**Third-order coalescence relation and its correction for a linear potential term**

**Statement**

Two particles with charges $q_1,q_2$ and reduced mass $\mu$ meet at $r=0$. In atomic units let $\gamma=\mu q_1q_2$. Let $X$ stand for all coordinates other than the separation vector $\mathbf r$, with the centre of mass of the pair among them. Let $l$ be the lowest partial wave present in the wave function, with the radial expansion

$$r^l\left(a_0+a_1r+a_2r^2+a_3r^3+\dots\right),\qquad a_0=1 \text{ at the chosen } X .$$

If the potential energy due to everything outside the pair has a spherical mean about $r=0$ without a term linear in $r$, then

$$a_3=\frac{\gamma}{3(l+2)}\left[\frac{3l+4}{l+1}\,a_2-\frac{\gamma^2}{(l+1)^2}\right].\tag{1}$$

If that mean does contain a term $V_1r$, the relation becomes

$$a_3=\frac{\gamma}{3(l+2)}\left[\frac{3l+4}{l+1}\,a_2-\frac{\gamma^2}{(l+1)^2}\right]+\frac{\mu V_1}{3(l+2)}.\tag{2}$$

Relation (1) takes these forms:

| Pair | $\gamma$ | $l$ | $a_3$ |
|---|---|---|---|
| Electron and fixed nucleus | $-Z$ | 0 | $-\tfrac{2Z}{3}a_2+\tfrac{Z^3}{6}$ |
| Singlet electrons | $\tfrac12$ | 0 | $\tfrac13a_2-\tfrac1{48}$ |
| Triplet electrons | $\tfrac12$ | 1 | $\tfrac7{36}a_2-\tfrac1{288}$ |

The hydrogenic 1s function $e^{-Zr}$ has $a_2=Z^2/2$, and the first row returns its cubic coefficient, $-Z^3/6$. If the attraction is screened to $-Ze^{-\kappa r}/r$, the added term in (2) is $-Z\kappa^2/12$. Its ratio to $-Z^3/6$ is $\kappa^2/(2Z^2)$. For the model donor treated below this ratio is 1.31 percent.

**Where the assumption enters**

Write the Hamiltonian as

$$H=-\frac{1}{2\mu}\nabla_r^2+\frac{q_1q_2}{r}+H'(X)+W(\mathbf r,X).$$

Here $H'$ holds the kinetic energy of the coordinates $X$ and the remaining potential at $r=0$, and $W$ is the change of that potential with $\mathbf r$. The premises are:

- No third particle sits at the coalescence point.
- Each partial wave $l'$ of the wave function starts at $r^{l'}$ or higher.
- Waves below $l$ are absent for all $X$ near the chosen one.
- $W=V_1(X)\,r+r\,w_1(\hat{\mathbf r},X)+O(r^2)$, where $w_1$ has angular momentum 1.

Project $H\Psi=E\Psi$ on wave $l$. The term $r\,w_1$ changes $l'$ by one. It can therefore reach wave $l$ from wave $l+1$ alone, and the product starts at $r^{l+2}$. The $O(r^2)$ part of $W$ also contributes from $r^{l+2}$ onward. Neither affects the equations through order $r^{l+1}$, which read

$$(2l+2)\,a_1=2\gamma a_0,$$

$$2(2l+3)\,a_2=2\gamma a_1-2\mu(E-H')a_0,$$

$$6(l+2)\,a_3=2\gamma a_2-2\mu(E-H')a_1+2\mu V_1a_0.$$

The first equation gives $a_1=\gamma a_0/(l+1)$ for all nearby $X$. Since $\gamma/(l+1)$ is a constant, it passes through the operator $H'$:

$$2\mu(E-H')a_1=\frac{\gamma}{l+1}\,2\mu(E-H')a_0 .$$

The second equation supplies $2\mu(E-H')a_0=2\gamma a_1-2(2l+3)a_2$. Insert this in the third and set $a_0=1$ at the chosen $X$:

$$6(l+2)\,a_3=2\gamma a_2+\frac{2(2l+3)\gamma}{l+1}a_2-\frac{2\gamma^3}{(l+1)^2}+2\mu V_1 .$$

The two terms in $a_2$ add to $2\gamma(3l+4)a_2/(l+1)$, and division by $6(l+2)$ gives (2). The assumption $V_1=0$ is thus used in the third equation and in neither of the first two. Dropping it leaves the first-order cusp condition as it was.

**What the assumption asks of the surroundings**

Suppose the charge density outside the pair is bounded near a fixed nucleus. The charge it places inside a sphere of radius $r$ is then $O(r^3)$. By Gauss's law the radial derivative of the mean potential is $O(r^3)/r^2=O(r)$. This derivative vanishes at $r=0$, so $V_1=0$ and (1) holds.

A linear term needs a singular density, because

$$\nabla^2(V_1r)=\frac{2V_1}{r}.$$

Local linear screening of a point charge, in which the screening density is proportional to the potential at the same point, produces this singularity, since that potential diverges as $1/r$.

**The screened 1s state**

Take one electron and a fixed centre, so that $\mu=1$, $l=0$ and $\gamma=-Z$. Expansion of the screened attraction gives

$$-\frac{Z}{r}e^{-\kappa r}=-\frac Zr+Z\kappa-\frac{Z\kappa^2}{2}\,r+O(\kappa^3).$$

The terms in $\kappa^3$ and beyond carry at least $r^2$, so $V_1=-Z\kappa^2/2$ holds to all orders in $\kappa$. From (2),

$$a_3=-\frac{2Z}{3}a_2+\frac{Z^3}{6}-\frac{Z\kappa^2}{12}.\tag{3}$$

Screening also changes $a_2$. To find that change through second order in $\kappa$, set

$$f=e^{-Zr}\left[1+\kappa^2g(r)\right],\qquad E=-\frac{Z^2}{2}+Z\kappa+\kappa^2e_2,\qquad g(0)=0 .$$

The terms in $\kappa^2$ of the radial equation are

$$g''+2\left(\frac1r-Z\right)g'=-Zr-2e_2 .$$

The trial form $g=br^2$ turns the left side into $6b-4bZr$. Hence $b=\tfrac14$ and $e_2=-\tfrac34$, and

$$f=e^{-Zr}\left(1+\frac{\kappa^2r^2}{4}\right)+O(\kappa^3).$$

Reading off the coefficients gives

$$a_2=\frac{Z^2}{2}+\frac{\kappa^2}{4},\qquad a_3=-\frac{Z^3}{6}-\frac{Z\kappa^2}{4},$$

both through order $\kappa^2$. These values satisfy (3). Of the total shift $-Z\kappa^2/4$, the part $-Z\kappa^2/6$ arises from the change of $a_2$ and is reproduced by (1). The remaining third, $-Z\kappa^2/12$, is what (1) misses.

Both curves fall below the unscreened coefficient as $\kappa$ grows, but the one from (1) falls too slowly, and the gap between them widens as $\kappa^2$. Plotted is $a_3$ through order $\kappa^2$ for fixed $Z=1$, from (3) and from (1), each with the screened value of $a_2$.

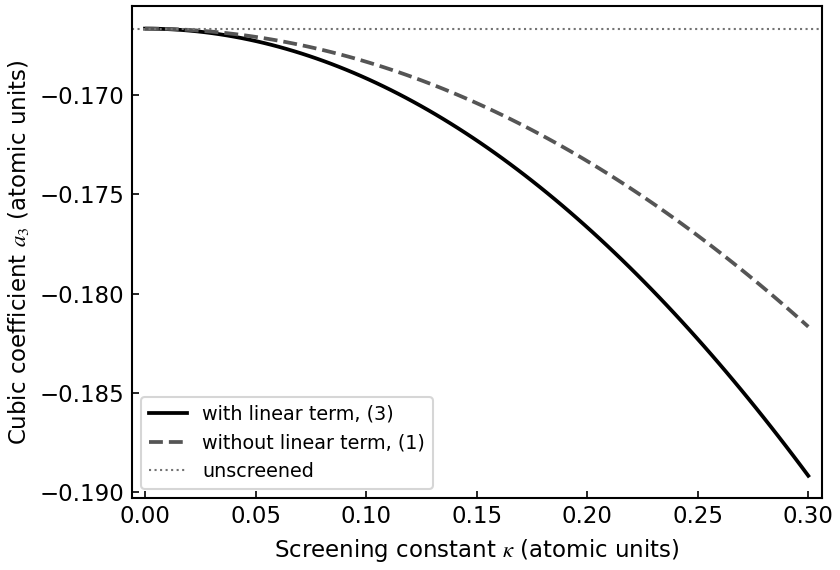

**Size for a donor in a doped semiconductor**

The model is a fixed, singly charged donor ($Z=1$) binding one electron in a single isotropic band. The assumed effective mass is 0.3 electron masses and the assumed relative permittivity is 12. Lengths are measured in the donor radius

$$a_d=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},$$

and energies in $\hbar^2/(m^*a_d^2)$, which restores the atomic-unit form of the equations above.

The mobile electrons are taken to follow Boltzmann statistics with local, linearised static response. Their screening length is then

$$\lambda=\sqrt{\frac{\varepsilon_0\varepsilon_rk_BT}{e^2n}},\qquad \kappa=\frac{a_d}{\lambda}.$$

At 300 K and a mobile-electron density of 10¹⁷ cm$^{-3}$ the model gives:

| Quantity | Value |
|---|---|
| Donor radius $a_d$ | 2.12 nm |
| Screening length $\lambda$ | 13.1 nm |
| Scaled screening constant $\kappa$ | 0.162 |
| Unscreened $a_3=-\tfrac16$ | −0.167 |
| Term missed by (1), $-\kappa^2/12$ | −0.00218 |
| Total shift of $a_3$ through order $\kappa^2$, $-\kappa^2/4$ | −0.00653 |

Relative to the unscreened coefficient, the missed term is 1.31 percent and the total shift is 3.92 percent. Since $\kappa^2\propto n/T$, doubling the carrier density at fixed temperature doubles both.

These sizes belong to the local linear-screening model with its $1/r$ density at the donor. If the screening cloud has a bounded density instead, $V_1=0$: the cloud may still change $a_2$ and $a_3$, but they remain tied by (1).